\section*{A single-level dot from its thermoelectric readings}

A dot with one spinless level of energy $\varepsilon$ exchanges electrons of charge $-e$ with two reservoirs. The right one has temperature $T$ and chemical potential zero; the left one has $T_L=T+\Delta T$ and $\mu_L=-eV$. We assume Markovian jumps: reservoir $i$ fills the level at rate $\Gamma_if_i$ and empties it at rate $\Gamma_i(1-f_i)$, where $f_i$ is its Fermi function at $\varepsilon$. The unknowns $\varepsilon$, $\Gamma_L$, $\Gamma_R$ are taken independent of $V$ and $\Delta T$.

Let $N_1$ be the net electron number and $N_2$ the heat delivered to the right reservoir in time $t$. Define
\begin{equation}
J_a=\lim_{t\to\infty}\frac{\langle N_a\rangle}{t},\qquad
D_{ab}=\lim_{t\to\infty}\frac{\mathrm{cov}(N_a,N_b)}{2t},\qquad I=-eJ_1 .
\end{equation}
These readings are made for the exercise and rounded. Their standard errors are independent, and $T=1.00$ K is taken as error-free.

\begin{center}
\begin{tabular}{lll}
Quantity & Condition & Reading\\ \hline
Conductance $g=I/V$ & $\Delta T=0$, $V\to0$ & $177\pm2$ nS\\
Seebeck coefficient $S=-V/\Delta T$ & $I=0$, $\Delta T\to0$ & $-0.150\pm0.003$ mV/K\\
Peltier coefficient $\Pi=J_2/I$ & $\Delta T=0$, $V\to0$ & $-0.148\pm0.004$ mV\\
Noise slope $s=\partial_V\ln D_{11}$ & $\Delta T=0$, $V=0$ & $-4.0\pm0.2$ mV$^{-1}$\\
Fano factor $F=2D_{11}/J_1$ & saturation, $f_L\to1$ & $0.68\pm0.01$
\end{tabular}
\end{center}

\textbf{Predict.} Five readings constrain three unknowns. Which could serve as checks?

\subsection*{The current symmetry}

The affinities are $A_1=\mu_L/(k_BT_L)$ and $A_2=1/(k_BT)-1/(k_BT_L)$. With $x=\varepsilon/(k_BT)$ and $\alpha=A_1+\varepsilon A_2$,
\begin{equation}
f\equiv f_R=\frac{1}{\mathrm e^{x}+1},\qquad f_L=\frac{1}{\mathrm e^{x-\alpha}+1}.
\end{equation}
Summing over repeated indices $a,b,c$, define $G(\lambda;A)=-\lim_{t\to\infty}t^{-1}\ln\langle\mathrm e^{-\lambda_aN_a}\rangle$. Since $N_2=\varepsilon N_1$, $G$ depends on $\lambda$ through $z=\lambda_1+\varepsilon\lambda_2$. Weight jumps into and out of the right reservoir by $\mathrm e^{-z}$ and $\mathrm e^{z}$. Then $-G$ is the largest eigenvalue of the matrix, in the basis (empty, full),
\begin{equation}
\begin{pmatrix}
-\Gamma_Lf_L-\Gamma_Rf & \Gamma_L(1-f_L)+\Gamma_R(1-f)\mathrm e^{-z}\\
\Gamma_Lf_L+\Gamma_Rf\mathrm e^{z} & -\Gamma_L(1-f_L)-\Gamma_R(1-f)
\end{pmatrix}.
\end{equation}
With $\Gamma=\Gamma_L+\Gamma_R$, $\gamma=\Gamma_L\Gamma_R/\Gamma$ and $r=\gamma/\Gamma$, its trace is $-\Gamma$ and its determinant $\Gamma_L\Gamma_RK$, so
\begin{equation}\label{eq:G}
\begin{aligned}
G&=\tfrac12\Gamma\left(1-\sqrt{1-4rK}\right),\\
K&=f_L(1-f)(1-\mathrm e^{-z})+f(1-f_L)(1-\mathrm e^{z}).
\end{aligned}
\end{equation}

\textbf{Predict.} What does $z\to\alpha-z$ do to $K$?

Because $f_L(1-f)=\mathrm e^{\alpha}f(1-f_L)$, it swaps the two exponential terms. Hence
\begin{equation}\label{eq:sym}
G(\lambda;A)=G(A-\lambda;A).
\end{equation}

\subsection*{Response from fluctuations}

Near $\lambda=A=0$, $G$ is analytic, with cumulant expansion
\begin{equation}
G=J_a\lambda_a-D_{ab}\lambda_a\lambda_b+\tfrac16C_{abc}\lambda_a\lambda_b\lambda_c+O(\lambda^4),
\end{equation}
whose coefficients depend on $A$. Differentiating \eqref{eq:sym} with respect to $\lambda_a$ at $\lambda=0$ gives
\begin{equation}
J_a=-J_a+2D_{ab}A_b-\tfrac12C_{abc}A_bA_c+O(A^3).
\end{equation}

\textbf{Predict.} Does $C_{abc}$ contribute at second order?

At $A=0$, \eqref{eq:sym} makes $G$ even in $\lambda$, so $C_{abc}(0)=0$ and $J_a=D_{ab}(A)A_b+O(A^3)$. Compare this with $J_a=L_{ab}A_b+\frac12M_{a,bc}A_bA_c+O(A^3)$, where $M$ is symmetric in $b,c$:
\begin{equation}
L_{ab}=D_{ab}(0)=L_{ba},\qquad
M_{a,bc}=\left[\frac{\partial D_{ab}}{\partial A_c}+\frac{\partial D_{ac}}{\partial A_b}\right]_{A=0}.
\end{equation}
These are the Green--Kubo, Onsager and second-order response relations. To first order $A_1=-eV/(k_BT)$ and $A_2=\Delta T/(k_BT^2)$, whence
\begin{equation}
g=\frac{e^2L_{11}}{k_BT},\qquad S=-\frac{L_{12}}{eTL_{11}},\qquad \Pi=-\frac{L_{21}}{eL_{11}}=TS .
\end{equation}
At $\Delta T=0$ the second-order relation gives $I=gV(1+sV)+O(V^3)$: the noise slope fixes the rectification.

\subsection*{Inverting the readings}

Expanding \eqref{eq:G} in $z$ yields
\begin{equation}
\begin{aligned}
J_1&=\gamma(f_L-f),\\
D_{11}&=\tfrac12\gamma\,[f_L(1-f)+f(1-f_L)]-\gamma r(f_L-f)^2 .
\end{aligned}
\end{equation}

\textbf{Predict.} Which reading determines $r$?

Since $f_L-f=f(1-f)\alpha+O(\alpha^2)$, $r$ enters $D_{11}$ at order $\alpha^2$, so we need $F$. Using $D_{12}=\varepsilon D_{11}$,
\begin{equation}
\begin{aligned}
S&=-\frac{\varepsilon}{eT}, & g&=\frac{e^2\gamma f(1-f)}{k_BT},\\
s&=-\frac{e(1-2f)}{2k_BT}, & F&=1-2r(1-f).
\end{aligned}
\end{equation}
Thus $S$ gives $x=-eS/k_B=1.74$ and $f=0.149$; then $g$ gives $\gamma=0.750$ ns$^{-1}$, and $F$ gives $r=0.188$. The readings $\Pi$ and $s$ remain as checks. The two rates have sum $\gamma/r$ and product $\gamma^2/r$, so they are
\begin{equation}\label{eq:rates}
\Gamma_\pm=\frac{2\gamma}{1\mp q},\qquad q=\sqrt{1-4r}=0.498.
\end{equation}
Because \eqref{eq:G} is symmetric under $\Gamma_L\leftrightarrow\Gamma_R$, the readings cannot tell which barrier has which rate.

\subsection*{Carrying the errors through}

\textbf{Predict.} Which rate has the larger relative error?

Work to first order in the errors. With $\delta x=-e\,\delta S/k_B$ and $df/dx=-f(1-f)$,
\begin{equation}
\delta\ln\gamma=\frac{\delta g}{g}+(1-2f)\,\delta x,\qquad
\delta\ln r=-\frac{\delta F}{1-F}-f\,\delta x .
\end{equation}
Equation \eqref{eq:rates} gives $\delta\ln\Gamma_\pm=\delta\ln\gamma-c_\pm\,\delta\ln r$ with $c_\pm=(q\pm1)/(2q)$. Collect the terms in $\delta x$ before adding the independent variances:
\begin{equation}
\left(\frac{\sigma_\pm}{\Gamma_\pm}\right)^2=\left(\frac{\sigma_g}{g}\right)^2+(1-2f+c_\pm f)^2\sigma_x^2+\left(\frac{c_\pm\sigma_F}{1-F}\right)^2 ,
\end{equation}
where $\sigma$ denotes a standard error and $\sigma_x=e\sigma_S/k_B$. With $\sigma_\varepsilon=eT\sigma_S$, the model's parameters are
\begin{equation}
\begin{aligned}
\varepsilon&=(0.150\pm0.003)\ \mathrm{meV},\\
\Gamma_+&=(2.99\pm0.17)\ \mathrm{ns}^{-1},\\
\Gamma_-&=(1.00\pm0.03)\ \mathrm{ns}^{-1}.
\end{aligned}
\end{equation}
The faster rate has the larger relative error, 5.8\% against 2.9\%, and its largest variance term comes from $F$. Both $c_\pm$ diverge as $q\to0$, so nearly equal barriers amplify the error in $F$.

The plot below shows the two first-order relative errors as functions of $F$, with $g$, $S$ and all standard errors held fixed, among them $\sigma_F=0.01$. Both rise steeply as $F$ falls toward the equal-barrier value $(1+f)/2=0.575$, where $q=0$. For very unequal barriers, $F\to1$, the error of $\Gamma_+$ grows again through the factor $1/(1-F)$ while that of $\Gamma_-$ levels off; the reading $F=0.68$ lies between these two extremes.

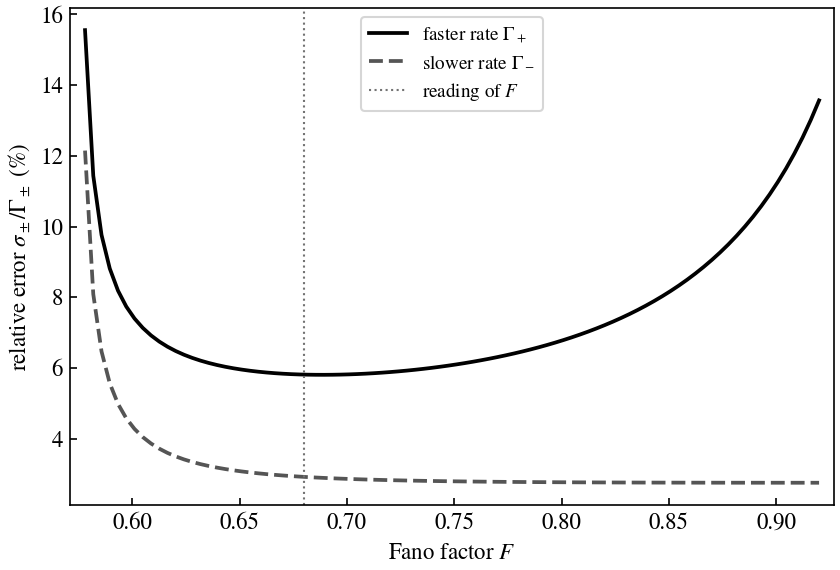

\textbf{Predict.} Do the two unused readings agree with this model?

The inferred level predicts $\Pi=(-0.150\pm0.003)$ mV and $s=(-4.07\pm0.05)$ mV$^{-1}$, the errors being $T\sigma_S$ and $ef(1-f)\sigma_x/(k_BT)$. Adding the errors of prediction and reading in quadrature, the differences are 0.4 and 0.3 standard errors: both checks agree within one standard error.